\section*{Pairing of wetted resist lines: threshold and finite disturbances}

\subsection*{The model}

An infinite grating has long lines of width $W$ and height $H$, clamped at the base and separated by spaces $S$. Water fills every space to the line tops, and each space has its own meniscus. The tip of line $i$ moves by $u_i$, positive to the right, so the gap on its right is
\begin{equation}
g_i=S+u_{i+1}-u_i .
\end{equation}

The premises are:
\begin{itemize}
\item The liquid level stays at the line tops, and the contact angle $\theta<90^\circ$ is fixed.
\item The liquid pressure lies below ambient by $2\gamma\cos\theta/g_i$, with $\gamma$ the surface tension. Gravity, the slope of the walls at the meniscus and the direct pull of the contact line are omitted.
\item Each line is a thin linear elastic plate in plane strain, with $E'=E/(1-\nu^2)$ and bending stiffness $B=E'W^3/12$ per unit length.
\item Motion is damped. Each line keeps the profile of a uniformly loaded cantilever, and its tip moves in the direction of the net pressure.
\end{itemize}

\textbf{Predict:} how does the stiffness against a uniform pressure $q$ depend on $H$?

At height $z$ the bending moment is $q(H-z)^2/2$, so the tip deflection is
\begin{equation}
u=\int_0^H \frac{q(H-z)^2}{2B}(H-z)\,dz=\frac{qH^4}{8B}.
\end{equation}
The elastic restoring pressure is therefore $ku$, with
\begin{equation}
k=\frac{8B}{H^4}=\frac{2E'W^3}{3H^4}.
\label{eq:k}
\end{equation}

\subsection*{The linear threshold}

The stronger suction pulls the line towards its side. The tip obeys, with a damping coefficient $c>0$,
\begin{equation}
c\,\dot u_i=2\gamma\cos\theta\left(\frac1{g_i}-\frac1{g_{i-1}}\right)-ku_i .
\label{eq:motion}
\end{equation}
With all $u_i=0$ the right side vanishes by symmetry, whatever the height.

\textbf{Predict:} which pattern of small displacements grows first as $H$ is raised?

To first order in the displacements,
\begin{equation}
c\,\dot u_i=\frac{2\gamma\cos\theta}{S^2}\left(2u_i-u_{i+1}-u_{i-1}\right)-ku_i .
\end{equation}
A pattern $u_i\propto\cos(i\varphi)$ then has the growth rate
\begin{equation}
\sigma(\varphi)=\frac1c\left[\frac{4\gamma\cos\theta}{S^2}(1-\cos\varphi)-k\right].
\end{equation}
It is largest at $\varphi=\pi$, where neighbours move in opposite directions and lean together in pairs. Setting $\sigma(\pi)=0$ and using \eqref{eq:k} gives
\begin{equation}
H_c^4=\frac{E\,W^3S^2}{12(1-\nu^2)\,\gamma\cos\theta}.
\label{eq:hc}
\end{equation}
For $H<H_c$ every small pattern decays; for $H>H_c$ pairing grows.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.}

Consider a model of an EUV resist grating in water with pitch 40 nm, line width 20 nm and height 60 nm. The assumed parameters are $E=2$ GPa, $\nu=0.35$, $\gamma=0.07$ N/m and $\theta=60^\circ$. A disturbance displaces the tips alternately by $+u_0$ and $-u_0$, with an assumed $u_0=6$ nm, and then releases them. Do the lines return upright?

\begin{enumerate}
\item Equation \eqref{eq:hc} gives $H_c=64.6$ nm.
\item The lines are lower than this, so the straight state is linearly stable.
\item The threshold contains no displacement, so it covers the disturbance $u_0$ as well.
\item Wrong answer: the lines return upright, and any height up to 64.6 nm is safe against this disturbance.
\end{enumerate}

\subsection*{The symptom}

\textbf{Predict:} what does the attempt say about a disturbance that brings neighbouring tips almost into contact?

It says that the lines return, because its answer does not depend on $u_0$. Yet as a gap closes, its suction $2\gamma\cos\theta/g$ grows without bound, while the elastic pressure stays finite.

The pressures at $u_0$ show the same contradiction. The narrow gaps are $S-2u_0$ and the wide ones $S+2u_0$. Their suctions differ by 6.56 MPa, which pulls each pair together. The elastic pressure pushing the lines back is 5.63 MPa. The pull is larger, so the lines move towards contact.

\subsection*{The faulty line}

Steps 1 and 2 are sound. Step 3 is faulty. The displacement is absent from \eqref{eq:hc} because the suction was expanded to first order about $u=0$. The result decides the fate of arbitrarily small disturbances; it does not set how large a disturbance the straight state withstands. At $u_0$ the first-order formula gives a pull of 4.20 MPa, below the elastic pressure, and so reverses the verdict.

\subsection*{The mended derivation}

Keep the full suction and set $u_i=(-1)^iu$ with $0<u<S/2$. Each gap is mirror-symmetric, so the alternating pattern is preserved during the motion.

\textbf{Predict:} does the pull grow faster or slower than in proportion to $u$?

The pull towards the narrow gap is
\begin{equation}
2\gamma\cos\theta\left(\frac1{S-2u}-\frac1{S+2u}\right)
=\frac{8\gamma\cos\theta\,u}{S^2-4u^2}.
\label{eq:pull}
\end{equation}
The denominator shrinks as $u$ rises, so the pull grows faster than in proportion to $u$. From \eqref{eq:k} and \eqref{eq:hc}, $k=(8\gamma\cos\theta/S^2)(H_c/H)^4$. The equation of motion becomes
\begin{equation}
c\,\dot u=8\gamma\cos\theta\,u\left[\frac1{S^2-4u^2}-\frac1{S^2}\left(\frac{H_c}{H}\right)^4\right].
\end{equation}
For $H<H_c$ the bracket is zero at
\begin{equation}
u_*=\frac S2\sqrt{1-\left(\frac{H}{H_c}\right)^4}.
\label{eq:ustar}
\end{equation}
Below $u_*$ the bracket is negative and the lines return upright. Above $u_*$ it is positive and increases with $u$, so the tips move on until they touch at $u=S/2$. Thus $u_*$ is an unstable equilibrium that bounds the tolerated alternating disturbance.

\textbf{Predict:} what happens to this tolerance as $H$ approaches $H_c$ from below?

It shrinks to zero. Just below the linear threshold, a very small finite displacement is enough for collapse.

Solving $u_*=u_0$ for the height gives the limit for a prescribed disturbance:
\begin{equation}
H_f(u_0)=H_c\left(1-\frac{4u_0^2}{S^2}\right)^{1/4}.
\label{eq:hf}
\end{equation}
The lines return if $H<H_f(u_0)$. For $u_0\to0$ the limit becomes $H_c$, and to leading order the reduction is $H_c-H_f\approx H_cu_0^2/S^2$.

\subsection*{The size of the error}

For the model grating, \eqref{eq:ustar} and \eqref{eq:hf} give:

\begin{center}
\begin{tabular}{lr}
Quantity & Value \\ \hline
Actual height $H$ & 60 nm \\
Linear threshold $H_c$ & 64.6 nm \\
Limit $H_f$ for the disturbance $u_0$ & 57.7 nm \\
Disturbance $u_0$ & 6 nm \\
Tolerated disturbance $u_*$ at the actual height & 5.04 nm
\end{tabular}
\end{center}

The actual height lies between $H_f$ and $H_c$, and $u_0$ exceeds $u_*$. The correct answer is that the lines pair and touch. The wrong attempt overstates the permitted height by 6.82 nm, or 11.8\% of the correct limit. These values belong to the model with its assumed parameters.

The permitted height starts at the linear threshold and falls ever more steeply as the disturbance grows; the model grating lies above this limit although it is below $H_c$. The plot shows $H_f$ from \eqref{eq:hf} against the initial alternating tip displacement $u_0$, with $W=20$ nm, $S=20$ nm, $E=2$ GPa, $\nu=0.35$, $\gamma=0.07$ N/m and $\theta=60^\circ$ held fixed. Below the curve the resist lines return upright; above it they pair and touch.

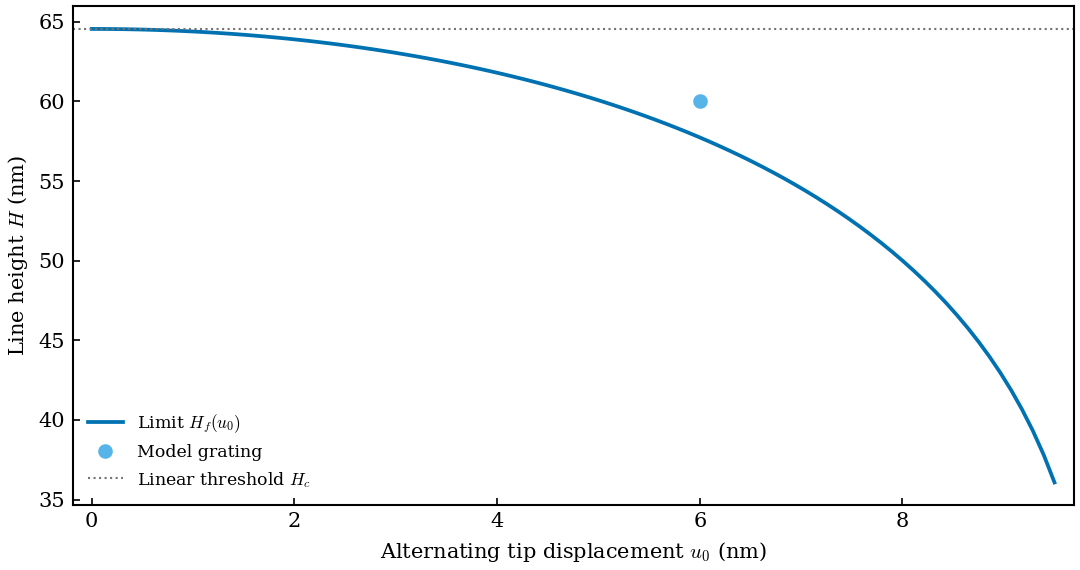

\textbf{Check yourself:} the height is kept, but the alternating disturbance is halved to 3 nm. Do the lines return?

Yes. The displacement is now below $u_*$, so the elastic pressure exceeds the pull throughout the return.